# Why the island density stops rising

Silicon atoms land on a Si(111)-like surface covered by a surfactant layer. They hop on top of it, and some swap places with surfactant atoms and become buried. The curves come from a rate-equation model at 673 K ($kT = 0.058$ eV) with round model energies, not those of a particular element. $N$ is the density of islands at a fixed dose, and $N_{clean}$ its value without surfactant. Pairs of atoms are taken as stable.

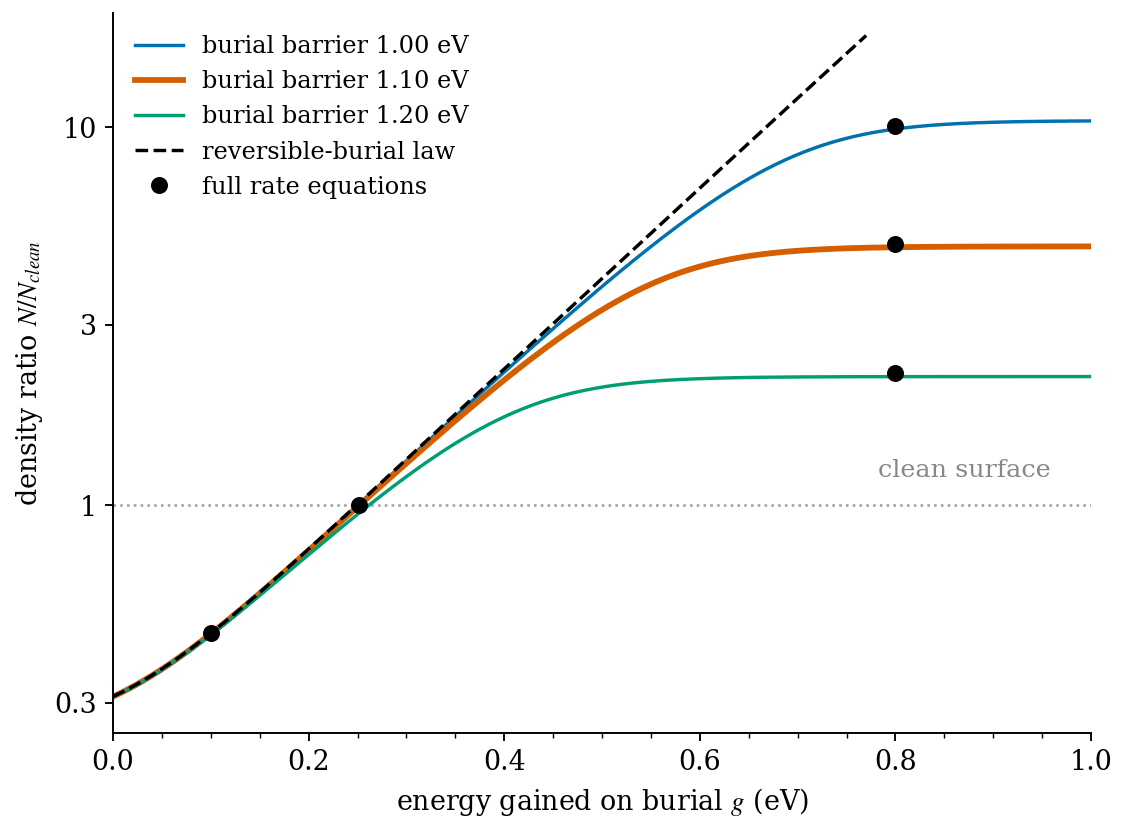

**1. On the surfactant, atoms on top hop about 75 times faster than on the clean surface. Why does this advantage vanish where the dashed line crosses the dotted one?**

Fast atoms reach existing islands before they meet each other, so fast hopping alone means fewer islands. Burial takes atoms out of motion. When it is reversible, there are $e^{g/kT}$ buried atoms for each mobile one. Read $g$ at the crossing and put it in: the result is roughly 75. An atom then moves 75 times faster, but for only about one part in 75 of its time.

**2. Why is the height of the burial barrier almost invisible at the left of the figure?**

An atom crosses the same barrier top on its way in and on its way out. A higher barrier slows burial and release by the same factor, and their ratio, $e^{g/kT}$, stays put. As long as buried atoms usually escape before others find them, only this ratio matters.

**3. Why do the solid curves flatten, while the dashed line keeps climbing?**

In this model, a larger $g$ at a fixed burial barrier changes only the release rate. Once release is slower than the arrival of other atoms, a buried atom becomes the seed of an island before it can escape. Slowing release further then changes nothing. The plateau height is set by how often atoms are buried, which is why the barrier, invisible on the left, separates the curves on the right.

**4. Extend each plateau leftwards to the dashed line. Neighbouring barriers differ by 0.10 eV; why do the meeting points lie farther apart than that?**

Each meeting point marks roughly where release and the arrival of other atoms are equally fast. Raising the barrier by 0.10 eV shifts this contest twice:

- Release slows by $e^{0.10/0.058} \approx 5.6$.
- Fewer seeds form. Compare neighbouring plateaus: the density falls by a factor of about 2.2. Fewer islands share the same incoming atoms, so each seed is found about 2.2 times sooner.

Together the factors give $5.6 \times 2.2 \approx 12$ in favour of permanence. The gain needed to hold an atom therefore drops by $0.058 \ln 12 \approx 0.14$ eV, which you can check against the distance between your meeting points. Permanent burial partly sustains itself: the rarer the seeds, the sooner each one is secured.